\section*{Two density matrices}

Unrestricted Hartree--Fock theory (UHF) minimises the energy of one Slater determinant in which electrons of spin $\alpha$ and spin $\beta$ have separate orbitals. Restricted open-shell Hartree--Fock theory (ROHF) minimises the same energy under the condition that each $\beta$ electron shares its orbital with an $\alpha$ electron. ROHF is therefore UHF with a constraint, and Lagrange multipliers convert one set of equations into the other.

We use Hartree atomic units, a nonrelativistic Hamiltonian with fixed nuclei, and a finite basis of real orthonormal functions $\chi_i$. The electron numbers obey $N_\alpha>N_\beta$, and $S=(N_\alpha-N_\beta)/2$. The density matrix $D^\sigma$ projects onto the occupied orbitals of spin $\sigma$. The matrix $h$ contains the kinetic energy and the nuclear attraction. The repulsion integrals
\begin{equation}
(ij|kl)=\iint\frac{\chi_i(\mathbf r_1)\chi_j(\mathbf r_1)\,\chi_k(\mathbf r_2)\chi_l(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2
\end{equation}
define the Coulomb and exchange matrices $J[D]_{ij}=\sum_{kl}(ij|kl)D_{kl}$ and $K[D]_{ij}=\sum_{kl}(ik|lj)D_{kl}$. The Fock matrices and the energy are
\begin{equation}\label{eq:fock}
F^\sigma=h+J[D^\alpha+D^\beta]-K[D^\sigma],\qquad
E=\tfrac12\sum_\sigma\mathrm{Tr}\,(h+F^\sigma)D^\sigma .
\end{equation}
Varying the densities gives $dE=\sum_\sigma\mathrm{Tr}\,F^\sigma dD^\sigma$. Turning an occupied orbital $i$ towards an empty orbital $j$ by an angle $d\theta$ thus changes the energy by $2F^\sigma_{ij}\,d\theta$. The UHF equations state that all these occupied--empty elements vanish, or $[F^\sigma,D^\sigma]=0$.

The spin contamination of the determinant is given by the standard formula
\begin{equation}\label{eq:delta}
\delta=\langle\hat S^2\rangle-S(S+1)=N_\beta-\mathrm{Tr}\,D^\alpha D^\beta .
\end{equation}

\section*{The constraint in natural orbitals}

Define $P=(D^\alpha+D^\beta)/2$ and $M=(D^\alpha-D^\beta)/2$. The eigenvectors of $P$ are the natural orbitals. By the pairing theorem, the occupied orbitals can be chosen as $2S$ unpaired $\alpha$ orbitals and $N_\beta$ pairs,
\begin{equation}
a_k=c_k\cos t_k+v_k\sin t_k,\qquad b_k=c_k\cos t_k-v_k\sin t_k ,
\end{equation}
with $a_k$ of spin $\alpha$ and $b_k$ of spin $\beta$. The $c_k$, the $v_k$ and the unpaired orbitals are orthonormal. We assume that each overlap $\cos2t_k$ is positive, so that $0\le t_k<\pi/4$.

The eigenvalues of $P$ then sort the natural orbitals into three spaces. The core orbitals (index $c$) have eigenvalues $\cos^2t_k>1/2$. The open orbitals (index $o$) have $1/2$. The virtual orbitals (index $v$) have $\sin^2t_k<1/2$ or zero. Within each pair $M_{c_kv_k}=\tfrac12\sin2t_k$, and \eqref{eq:delta} becomes
\begin{equation}\label{eq:squares}
\delta=\sum_k\sin^22t_k=4\sum_{c,v}M_{cv}^2 .
\end{equation}
Hence $\delta=0$ means $a_k=b_k$ for every pair, which is the ROHF form.

A sum of squares has zero gradient where it vanishes. A single finite multiplier attached to $\delta$ therefore cannot balance a nonzero energy gradient. We impose the equivalent conditions $M_{cv}=0$ instead. Their gradients are independent, because turning the $\alpha$ orbital $c$ towards $v$ changes the one element $M_{cv}$ at first order.

\section*{The multiplier and the eigenvalues}

Collect the multipliers in a symmetric matrix $\lambda$ that is zero outside the core--virtual and virtual--core blocks, and form
\begin{equation}\label{eq:lagr}
L=E+2\,\mathrm{Tr}\,\lambda M=E+\mathrm{Tr}\,\lambda(D^\alpha-D^\beta).
\end{equation}
At $\delta=0$, $M$ is half the projector onto the open space and annihilates core and virtual orbitals. A first-order change of those orbitals leaves $M_{cv}$ unchanged, so they can be held fixed during the variation. Stationarity of $L$ gives UHF equations with shifted Fock matrices:
\begin{equation}\label{eq:cuhf}
[F^\alpha+\lambda,\,D^\alpha]=0,\qquad [F^\beta-\lambda,\,D^\beta]=0 .
\end{equation}
The occupied--empty blocks are $cv$ and $ov$ for spin $\alpha$, and $co$ and $cv$ for spin $\beta$. The two $cv$ equations read $F^\alpha_{cv}+\lambda_{cv}=0$ and $F^\beta_{cv}-\lambda_{cv}=0$. Their difference fixes the multiplier:
\begin{equation}\label{eq:lambda}
\lambda_{cv}=-\tfrac12\,(F^\alpha-F^\beta)_{cv}.
\end{equation}
Their sum and the other two blocks give
\begin{equation}\label{eq:rohf}
(F^\alpha+F^\beta)_{cv}=0,\qquad F^\alpha_{ov}=0,\qquad F^\beta_{co}=0 .
\end{equation}
These are the ROHF conditions: with shared orbitals, a $cv$ rotation moves both spins, an $ov$ rotation moves an $\alpha$ electron, and a $co$ rotation changes the $\beta$ density. Since $\mathrm{Tr}\,\lambda M=0$ at the solution, $L$ equals the ROHF energy.

The semicanonical orbitals of ROHF are defined by diagonalising $F^\alpha$ within the spaces $c\oplus o$ and $v$, and $F^\beta$ within the spaces $c$ and $o\oplus v$. By \eqref{eq:cuhf} the shifted matrices are block diagonal in these same spaces, and $\lambda$ has no element inside any of the blocks. The eigenvalues of $F^\alpha+\lambda$ and $F^\beta-\lambda$ are therefore the semicanonical orbital energies.

The prescription also enforces the constraint by itself. Suppose that \eqref{eq:cuhf} and \eqref{eq:lambda} hold self-consistently, with the occupied levels of each spin below its empty levels, and that some $t_k>0$. In the plane of $c_k$ and $v_k$, each shifted matrix is diagonal in the occupied orbital and its empty perpendicular partner, with a positive difference $g_\sigma$ between the two diagonal elements. Rotating back to $c_k$ and $v_k$ gives the off-diagonal elements $-\tfrac12g_\alpha\sin2t_k$ and $+\tfrac12g_\beta\sin2t_k$. Equation \eqref{eq:lambda} makes these equal, so $(g_\alpha+g_\beta)\sin2t_k=0$. This contradicts $t_k>0$, and hence $\delta=0$.

Finally, the ROHF determinants are a subset of the UHF determinants, so the minima obey
\begin{equation}\label{eq:ineq}
E_{\rm UHF}\le E_{\rm ROHF}.
\end{equation}
If $\lambda\ne0$ at the ROHF minimum, the unconstrained gradient is nonzero there and the inequality is strict.

\section*{Lithium in three basis functions}

An open shell with a nonzero $\lambda$ needs at least one core, one open and one virtual orbital. The smallest model thus has three electrons in three functions, with $N_\alpha=2$, $N_\beta=1$ and $S=1/2$. We take the $1s^22p$ configuration of lithium, with nuclear charge $Z=3$, and the orthonormal basis
\begin{equation}
c=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r},\qquad
o=\sqrt{\frac{\eta^5}{\pi}}\,z\,e^{-\eta r},\qquad
v=\frac{3-2\zeta r}{\sqrt3}\,c .
\end{equation}
Because $v=(2\zeta/\sqrt3)\,\partial c/\partial\zeta$, a small positive admixture of $v$ contracts the core orbital and a negative one expands it.

We keep one $\alpha$ electron in $o$ and let the two core electrons occupy combinations of $c$ and $v$. The function $o$ is odd under inversion, while $c$ and $v$ are even. All $co$ and $ov$ elements of both Fock matrices then vanish, which satisfies two of the three conditions \eqref{eq:rohf}.

The one-electron integrals are
\begin{equation}
\begin{aligned}
h_{cc}&=\tfrac12\zeta^2-Z\zeta, & h_{cv}&=\zeta(\zeta-Z)/\sqrt3,\\
h_{vv}&=\tfrac76\zeta^2-Z\zeta, & h_{oo}&=\tfrac12\eta^2-\tfrac12Z\eta .
\end{aligned}
\end{equation}
The multipole expansion of $1/r_{12}$ reduces each repulsion integral to integrals of powers times exponentials:
\begin{equation}
\begin{aligned}
(cc|cc)&=\frac{5\zeta}{8}, & (cc|cv)&=\frac{5\zeta}{16\sqrt3}, & (cc|vv)&=\frac{\zeta}{2},\\
(cv|cv)&=\frac{\zeta}{8}, & (cv|vv)&=\frac{\zeta}{4\sqrt3}, & (vv|vv)&=\frac{7\zeta}{16},
\end{aligned}
\end{equation}
and $(oo|oo)=0.391406\,\eta$. For the field of the open electron write $J^o_{ij}=(ij|oo)$ and $K^o_{ij}=(io|oj)$. With $y=\zeta/(\zeta+\eta)$ and $w=\eta(1-y)^4$,
\begin{equation}
\begin{aligned}
J^o_{cc}&=\tfrac12\eta-\tfrac12w(1+2y), & K^o_{cc}&=\tfrac{28}{3}\,wy^3,\\
J^o_{cv}&=wy(1+5y)/\sqrt3, & K^o_{cv}&=K^o_{cc}\,(3-7y)/\sqrt3,\\
J^o_{vv}&=J^o_{cc}-10wy^3, & K^o_{vv}&=K^o_{cc}\left[\tfrac13(3-7y)^2+\tfrac97y^2\right].
\end{aligned}
\end{equation}

\section*{The constrained solution in closed form}

Put both core electrons in $c$. The natural orbitals are then $c$, $o$ and $v$, and \eqref{eq:fock} gives
\begin{equation}
F^\alpha=F^\beta-K^o,\qquad F^\beta_{cv}=h_{cv}+(cc|cv)+J^o_{cv}.
\end{equation}
The remaining ROHF condition is $2F^\beta_{cv}=K^o_{cv}$. We satisfy it by the choice of basis exponent. At a fixed ratio $\zeta/\eta$, division by $\zeta$ makes the condition linear in $\zeta$, with the solution
\begin{equation}\label{eq:zeta}
\zeta=Z-\tfrac5{16}-(1-y)^5\left[1+5y-\tfrac{14}{3}y^2(3-7y)\right].
\end{equation}
We take the assumed ratio $\zeta/\eta=5$, and the numbers that follow belong to this model. Equation \eqref{eq:zeta} gives $\zeta=2.68565$ and $\eta=0.53713$ in inverse bohr. The basis stays fixed from here on. The energy is
\begin{equation}
E_{\rm ROHF}=2h_{cc}+h_{oo}+\tfrac58\zeta+2J^o_{cc}-K^o_{cc}=-7.350307\ \text{hartree}.
\end{equation}
There is one multiplier, $\ell=\lambda_{cv}$. By \eqref{eq:lambda} it is half an exchange integral:
\begin{equation}\label{eq:ell}
\ell=\tfrac12K^o_{cv}=\frac{14}{3\sqrt3}\,wy^3(3-7y)=-1.831\ \text{millihartree}.
\end{equation}
In the order $c,o,v$ the unshifted Fock matrices are
\begin{equation}\label{eq:mats}
F^\alpha=\begin{pmatrix}\varepsilon^\alpha_c&0&-\ell\\0&\varepsilon^\alpha_o&0\\-\ell&0&\varepsilon^\alpha_v\end{pmatrix},\qquad
F^\beta=\begin{pmatrix}\varepsilon^\beta_c&0&\ell\\0&\varepsilon^\beta_o&0\\\ell&0&\varepsilon^\beta_v\end{pmatrix}.
\end{equation}
The corner elements push the two core electrons in opposite directions with equal strength. Adding $\lambda$ to $F^\alpha$ and subtracting it from $F^\beta$ removes them and leaves the eigenvalues
\begin{equation}
\begin{aligned}
\varepsilon^\beta_c&=h_{cc}+\tfrac58\zeta+J^o_{cc}, & \varepsilon^\alpha_c&=\varepsilon^\beta_c-K^o_{cc},\\
\varepsilon^\alpha_o&=h_{oo}+2J^o_{cc}-K^o_{cc}, & \varepsilon^\beta_o&=\varepsilon^\alpha_o+(oo|oo),\\
\varepsilon^\beta_v&=h_{vv}+\tfrac78\zeta+J^o_{vv}, & \varepsilon^\alpha_v&=\varepsilon^\beta_v-K^o_{vv}.
\end{aligned}
\end{equation}
Their values in hartree are:
\begin{center}
\begin{tabular}{lrrl}
Orbital & $\varepsilon^\alpha$ & $\varepsilon^\beta$ & Occupied by\\
\hline
$c$ & $-2.50629$ & $-2.50405$ & $\alpha$ and $\beta$\\
$o$ & $-0.12765$ & $0.08258$ & $\alpha$\\
$v$ & $2.96547$ & $2.97346$ & neither
\end{tabular}
\end{center}
For each spin the occupied levels lie below the empty ones. The two core electrons share one orbital, yet their levels differ by $K^o_{cc}=60.9$ meV, because the $\alpha$ electron has exchange with the open electron.

\section*{Releasing the constraint}

Now give the core electrons separate orbitals, $a=c\cos\theta_\alpha+v\sin\theta_\alpha$ and $b=c\cos\theta_\beta+v\sin\theta_\beta$, and let $u=\theta_\alpha-\theta_\beta$. The core and virtual natural orbitals are $c$ and $v$ turned by the mean of the two angles. In that basis $M_{cv}=\tfrac12\sin u$, while \eqref{eq:delta} gives $\delta=\sin^2u$, in agreement with \eqref{eq:squares}.

The energy is
\begin{equation}
E=h_{oo}+\langle a|h+J^o-K^o|a\rangle+\langle b|h+J^o|b\rangle+(aa|bb).
\end{equation}
With $x_\sigma=\sin^2\theta_\sigma$ and $q_\sigma=\sin2\theta_\sigma$, the density of $a$ is $a^2=c^2+x_\alpha(v^2-c^2)+q_\alpha cv$, and likewise for $b$. Inserting the integrals gives
\begin{equation}\label{eq:surface}
\begin{aligned}
E-E_{\rm ROHF}={}&A_\alpha x_\alpha+A_\beta x_\beta-\ell\,(q_\alpha-q_\beta)\\
&+\frac{\zeta}{16}\left[x_\alpha x_\beta-\frac{x_\alpha q_\beta+q_\alpha x_\beta}{\sqrt3}+2q_\alpha q_\beta\right],
\end{aligned}
\end{equation}
where
\begin{equation}
A_\beta=\tfrac23\zeta^2-\tfrac18\zeta-10wy^3,\qquad A_\alpha=A_\beta-K^o_{vv}+K^o_{cc}.
\end{equation}
Both coefficients are positive: $A_\alpha=4.4646$ and $A_\beta=4.4704$ hartree.

On the constraint line $\theta_\alpha=\theta_\beta$ the term in $\ell$ drops out, and the bracket becomes $(x-q/\sqrt3)^2+\tfrac53q^2\ge0$. The solution at zero angles is therefore the minimum on that line.

Off the line, \eqref{eq:surface} has the linear term $-2\ell u$, so the energy can be lowered. The constraint term in \eqref{eq:lagr} is $4\ell M_{cv}=2\ell\sin u$, and it cancels this slope. The multiplier thus measures the force with which the energy drives the two core orbitals apart.

To second order in the angles, \eqref{eq:surface} is $A_\alpha\theta_\alpha^2+A_\beta\theta_\beta^2+\tfrac12\zeta\theta_\alpha\theta_\beta-2\ell u$. Minimising over the mean angle at fixed $u$ leaves
\begin{equation}\label{eq:kappa}
E-E_{\rm ROHF}\simeq\kappa u^2-2\ell u,\qquad
\kappa=\frac{A_\alpha A_\beta-\zeta^2/16}{A_\alpha+A_\beta+\zeta/2}=1.8980\ \text{hartree}.
\end{equation}
To this order the minimum lies at $u=\ell/\kappa$, and
\begin{equation}\label{eq:gain}
E_{\rm ROHF}-E_{\rm UHF}\simeq\frac{\ell^2}{\kappa}=1.766\ \text{microhartree}.
\end{equation}
Numerical minimisation of the full expression \eqref{eq:surface} gives a lowering of $1.766$ microhartree, at $\theta_\alpha=-0.4826$ mrad and $\theta_\beta=0.4820$ mrad, with $\delta=9.31 \times 10^{-7}$. The signs show that the $\alpha$ core orbital expands and the $\beta$ core orbital contracts.

The same formulas cover B$^{2+}$, the three-electron ion of the dopant boron. With $Z=5$ and an assumed ratio $\zeta/\eta=3$, that model has $\ell=-15.6$ millihartree and a second-order lowering of $37.9$ microhartree.

\section*{Comparison with the general statement}

The model shows why a finite multiplier on $\delta$ cannot impose the constraint. Adding $\mu\delta$ with $\mu>0$ to the energy replaces $\kappa$ by $\kappa+\mu$ in \eqref{eq:kappa}. The minimum moves to $u=\ell/(\kappa+\mu)$, which is nonzero for every finite $\mu$. The finite multiplier \eqref{eq:ell} makes $u=0$ stationary.

The difference between adding $\mu\delta$ and adding the constraint term of \eqref{eq:lagr} shows in the second-order energy \eqref{eq:kappa}, plotted against $u$ for the lithium model with $\kappa=1.8980$ hartree and $\ell=-1.831$ millihartree. Adding $\mu\delta$ with $\mu=\kappa$ or $3\kappa$ narrows the parabola and draws its minimum from the UHF value $u=-0.965$ mrad towards zero, but leaves the slope at $u=0$ unchanged. The constraint term cancels that slope, so $L$ has its minimum at the ROHF solution $u=0$.

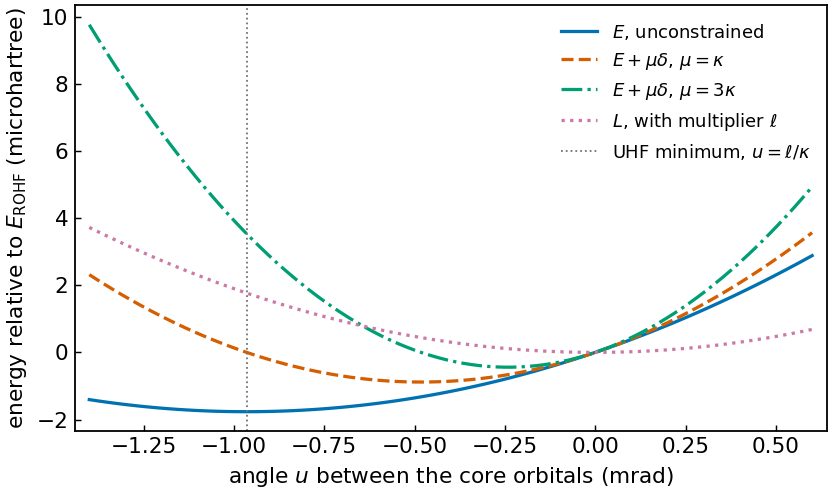

The matrices \eqref{eq:mats} realise \eqref{eq:cuhf} and \eqref{eq:lambda} with a single number $\ell$. Their diagonal elements are the semicanonical energies, since parity makes each semicanonical block diagonal. Without that symmetry, \eqref{eq:rohf} leaves $F^\alpha_{co}$ and $F^\beta_{ov}$ free, and diagonalisation mixes $c$ with $o$ for spin $\alpha$ and $o$ with $v$ for spin $\beta$. Neither mixing changes a density matrix or the energy. Finally, $\ell\ne0$ in the lithium model, so the inequality \eqref{eq:ineq} is strict, with the second-order gap \eqref{eq:gain} set by the square of the multiplier.